Surface scattering in a wide wire: the perimeter law

An electron that strikes the side wall of a wire may lose the drift it gained from the field. For a convex cross-section of area A and perimeter P, much wider than the bulk mean free path λ, the resistivity ρ is

ρ/ρ₀ = 1 + (3/16)(1−p) λP/A to first order in λ.

Here ρ₀ is the bulk resistivity and p is the specular fraction at the wall. The derivation pauses at points marked "Predict". Cover the lines below each one, answer, then read on.

PREMISES AND CONVENTIONS

1. The wire is straight, endless and parallel to z. Its cross-section is bounded and convex. The boundary has a tangent except at isolated corners, and n is its outward unit normal.

2. The electrons are degenerate, with a spherical Fermi surface, Fermi speed v_F and one relaxation time τ. The bulk mean free path is λ = v_F τ. Both λ and ρ₀ = 1/σ₀ keep their bulk values inside the wire.

3. A weak uniform field E points along +z, and terms linear in E are kept. The electron charge is −e, with e > 0.

4. Wall scattering is elastic. A fraction p, independent of angle and with 0 ≤ p ≤ 1, reflects as from a mirror. The rest leaves with a distribution that depends on energy alone. No net particle flow crosses the wall at any energy.

5. "First order" means that λ → 0 while the cross-section is held fixed. The remainder divided by λ then tends to zero.

Directions of motion are unit vectors u. The angle between u and the z axis is Θ, so u_z = cos Θ, and the part of u in the cross-section has length sin Θ.

STEP 1. ONE FUNCTION THAT MEASURES THE LOST DRIFT

Write the electron distribution as f = f₀ + g, where f₀ is the equilibrium distribution. The force is −eE, and ∂f₀/∂v_z = m v_z f₀′, where the prime is the derivative with respect to energy. The steady linear Boltzmann equation is

v·∇g − eE v_z f₀′ = −g/τ.

In the bulk the gradient vanishes, which gives g_b = eEτ v_z f₀′. In the wire put g = g_b φ. Dividing by g_b and taking the speed at the Fermi surface gives

λ u·∇φ = 1 − φ.   (1)

Thus φ = 1 means full bulk drift, and φ = 0 means none.

The current density is proportional to the integral of v_z g, and g contains one more factor v_z. Averaged over the cross-section, the conductivity σ therefore obeys

σ/σ₀ = [3/(4πA)] ∫dA ∫dΩ u_z² φ.   (2)

The prefactor follows from ∫u_z² dΩ = 4π/3, which makes the ratio equal to 1 when φ = 1 everywhere.

Predict: what does the wall do to φ? Consider the mirrored and the diffuse electrons separately.

Mirror reflection turns u into u* = u − 2(u·n)n. Since n has no z component, u_z is unchanged, and so is g_b. The mirrored part therefore passes φ on unaltered.

For the diffuse part, zero net flow fixes the outgoing distribution as the flux-weighted average of the arriving one. The arriving g is odd in v_z: g_b is odd, while φ is even, because equation (1) and the wall rule treat u_z and −u_z alike. The average of g is then zero, and the diffuse electrons leave with f₀. Together,

φ_leave(u*) = p φ_arr(u).   (3)

STEP 2. φ LIES BETWEEN 0 AND 1

Along a straight path of length s that starts at the wall, equation (1) reads λ dφ/ds = 1 − φ, with the solution

φ(s) = 1 − (1 − φ_leave) e^(−s/λ).   (4)

Trace an arriving direction back along straight flights joined by mirror reflections. Let a₁, a₂, a₃, … be the factors e^(−ℓ/λ) of these flights, where ℓ is the length of each. Repeated use of (3) and (4) gives

φ_arr = (1−a₁) + p a₁(1−a₂) + p² a₁a₂(1−a₃) + …

Every term is non-negative. Replacing p by 1 cannot lower the sum, and the sum then telescopes to at most 1. Hence 0 ≤ φ_arr ≤ 1, and by (3) and (4) the same bounds hold everywhere in the wire. For p = 1, the function φ = 1 satisfies (1) and (3) directly.

STEP 3. TURN THE AREA INTEGRAL INTO A WALL INTEGRAL

Define the fractional loss of conductivity, δ = 1 − σ/σ₀. By (2),

δ = [3/(4πA)] ∫dΩ u_z² ∫dA (1−φ).

Predict: can the inner integral be found without knowing φ inside the wire?

It can be expressed through wall values, because (1) says that 1 − φ is a derivative along the path. Fix u and cut the cross-section into thin strips parallel to the in-plane part of u. Convexity makes each strip a single chord, from a starting wall point to an end wall point. With c the distance along the chord, (1) becomes λ sin Θ dφ/dc = 1 − φ, so that

∫(1−φ) dc = λ sin Θ [φ(end) − φ(start)].

A strip of width dq cuts a wall element dl at each end, with sin Θ dq = |u·n| dl. Summing over strips gives

∫dA (1−φ) = λ∮ (u·n) φ_arr dl − λ∮ |u·n| φ_leave dl.

The first integral covers the wall points where u·n > 0, and the second those where u·n < 0.

Now multiply by u_z² and integrate over directions. At each wall point, replace u by its mirror image in the second integral. This preserves u_z, |u·n| and the solid angle, and (3) turns φ_leave into pφ_arr. The two terms combine to

δ = [3(1−p)λ/(4πA)] ∮dl ∫dΩ u_z² (u·n) φ_arr,   (5)

with the angular integral over the half-sphere u·n > 0.

No expansion in λ has been made yet. The factor 1 − p comes from the difference between arriving and leaving drift, and any effect of repeated reflections is contained in φ_arr.

STEP 4. THE LEADING TERM

Predict: in a very wide wire, what value should φ_arr take?

For most arriving directions, the straight path traced back to the wall is many mean free paths long, so try φ_arr = 1. Step 5 proves that this gives the first-order term.

Let α be the in-plane angle from the normal. Then u·n = sin Θ cos α and dΩ = sin Θ dΘ dα, with Θ from 0 to π and α from −π/2 to π/2. The angular integral is

∫cos²Θ sin²Θ dΘ × ∫cos α dα = (π/8) × 2 = π/4.

It is the same at every wall point, whatever the orientation of n. The wall integral therefore supplies the factor P, and

δ₁ = [3(1−p)λ/(4πA)] × (π/4) P = (3/16)(1−p) λP/A.   (6)

This is why the perimeter appears: to this order, each unit length of wall contributes equally.

STEP 5. THE REMAINDER IS OF HIGHER ORDER

Let ℓ be the length of the flight that ends at the wall point in question. From (4) and the bounds of Step 2,

0 ≤ 1 − φ_arr ≤ e^(−ℓ/λ).   (7)

Inserting this in (5) gives

0 ≤ δ₁ − δ ≤ [3(1−p)λ/(4πA)] K(λ),

K(λ) = ∮dl ∫dΩ u_z² (u·n) e^(−ℓ/λ).

Predict: does K tend to zero, even though some flights near a corner are very short?

It does. At a wall point with a tangent, a path traced backwards with u·n > 0 enters the interior, so ℓ > 0. The integrand then tends to zero as λ → 0. It is also bounded by u_z²(u·n), whose integral is finite. The dominated convergence theorem gives K(λ) → 0. Hence δ = δ₁ + o(λ), where o(λ) denotes a term that vanishes faster than λ.

STEP 6. FROM CONDUCTIVITY TO RESISTIVITY

Since ρ/ρ₀ = σ₀/σ,

ρ/ρ₀ = 1/(1−δ) = 1 + δ + δ²/(1−δ).

The last term is of order λ², because δ is of order λ. Therefore

ρ/ρ₀ = 1 + (3/16)(1−p) λP/A + o(λ).   (8)

This is the perimeter law.

STEP 7. THE RECTANGLE, WITH A BOUND ON THE ERROR

Predict: what does (8) become for sides w and h?

Here P/A = 2(w+h)/(wh) = 2(1/w + 1/h), so

ρ/ρ₀ = 1 + (3/8)(1−p) λ(1/w + 1/h) + o(λ).   (9)

For this shape K can be bounded explicitly. Sort the arriving directions by the wall that the straight path traced back meets.

Adjacent wall. At distance s from a corner, a flight from the adjacent wall has length ℓ = s/(sin α sin Θ), with α between 0 and π/2 on the side of that corner. Extending s to infinity and including all such angles can only raise the bound. The s integral is

∫e^(−ℓ/λ) ds = λ sin α sin Θ.

The angular integral then gives

λ ∫cos²Θ sin³Θ dΘ × ∫sin α cos α dα = λ × (4/15) × (1/2) = 2λ/15.

Each of the four walls has two ends, which makes eight such terms, or 16λ/15 in all.

Opposite wall. For a wall of length w the flight is at least h long, so its contribution is at most w(π/4)e^(−h/λ). The two walls of length h follow by exchanging w and h.

Collecting the terms,

δ₁ − r ≤ δ ≤ δ₁,   (10)

r = (1−p) { 4λ²/(5πwh) + (3/8)λ [e^(−h/λ)/h + e^(−w/λ)/w] }.

If δ₁ < 1, the resistivity is enclosed by

1/(1−δ₁+r) ≤ ρ/ρ₀ ≤ 1/(1−δ₁).   (11)

STEP 8. TWO INDEPENDENT CHECKS

Check A: a rectangle with p = 0, by counting area. Every electron leaves the wall with φ = 0, so 1 − φ = e^(−t/m), where t is the in-plane distance back to the wall and m = λ sin Θ. Let the in-plane direction make an angle β with the side w, with 0 < β < π/2.

Predict: which points lie farther than t from the wall, measured backwards along this direction?

They fill a smaller rectangle of area (w − t cos β)(h − t sin β), until one side shrinks to zero at t = T. The area lost per unit t is h cos β + w sin β − 2t sin β cos β. Hence

∫dA (1−φ) = ∫₀ᵀ e^(−t/m) (h cos β + w sin β − 2t sin β cos β) dt.

Extending T to infinity changes this by terms that carry the factor e^(−T/m), and T/m is at least the smaller of w/λ and h/λ. Without those terms the integral is

m(h cos β + w sin β) − 2m² sin β cos β.

Integrating over all directions with weight 3u_z²/(4πwh) gives

δ = (3/8)λ(1/w + 1/h) − 4λ²/(5πwh).

The first term is (9) at p = 0. The second reproduces the corner term in r.

Check B: an infinite slab with any p < 1. Let the slab have thickness d, with the field in its plane, and let μ = |u·n|. Successive flights have equal length d/μ. With a = e^(−d/(λμ)), rules (3) and (4) give φ_arr = 1 − a + p a φ_arr, so φ_arr = (1−a)/(1−pa). At distance x from the wall just left,

1 − φ = [(1−p)/(1−pa)] e^(−x/(λμ)).

Averaging over x and over directions, with (1−μ²)/2 as the azimuthal mean of u_z², gives

δ = (3/2)(1−p)(λ/d) ∫₀¹ μ(1−μ²) (1−a)/(1−pa) dμ.

As λ/d → 0, a vanishes for every μ > 0 and the integral tends to 1/4. The loss tends to (3/8)(1−p)λ/d, which matches (9) with w = d and h → ∞. The factor 1 − p survives even though the electrons reflect repeatedly.

How far does the first-order law follow the full result as the slab becomes thinner relative to the mean free path? The plot compares 1 + (3/8)(1−p)λ/d with ρ/ρ₀ = 1/(1−δ), where δ is the slab integral above, for p fixed at 0 and at 1/2. For each p the two curves merge at small λ/d; towards larger λ/d the first-order line falls below the full result, and the gap is wider for p = 0.

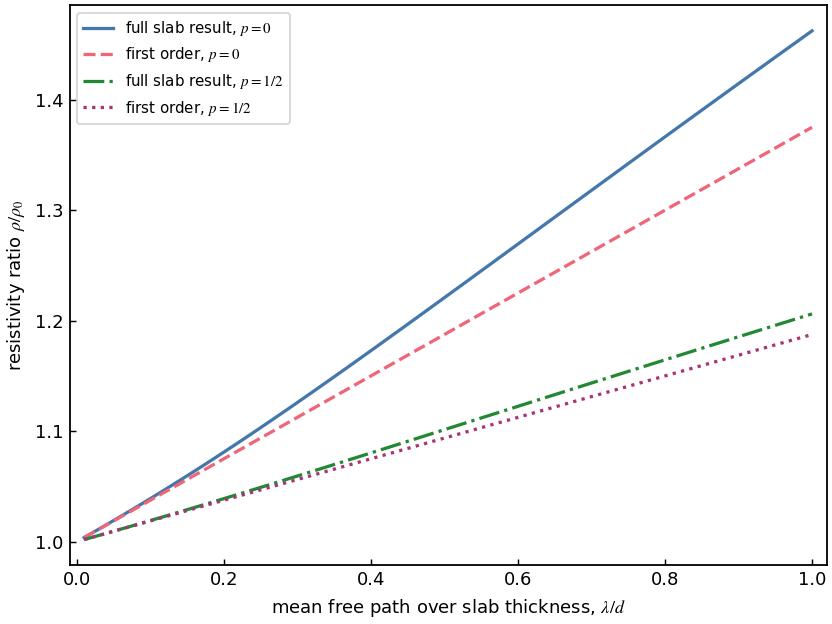

STEP 9. A NUMERICAL ILLUSTRATION

Take a model metal line of 200 nm by 400 nm at 300 K. At this temperature its mean free path is assumed to be λ = 40 nm, and its specular fraction is assumed to be p = 0.2. The results belong to this model line.

Predict: by what percentage does the wall raise the resistivity, to first order?

The perimeter is P = 1200 nm and the area is A = 8.00 × 10⁴ nm². Hence λP/A = 0.600, and (6) gives δ₁ = 0.0900. The first-order result is

ρ/ρ₀ = 1 + δ₁ = 1.090,

an increase of 9.0 percent.

The bound (10) has r = 0.00448, and (11) then encloses the resistivity ratio of the full model between 1.0935 and 1.0989. The first-order value lies below this interval because it omits δ²/(1−δ) from Step 6. It differs from the upper end by δ₁²/(1−δ₁) = 0.0089, so for this model line the first-order law errs by no more than that amount in ρ/ρ₀.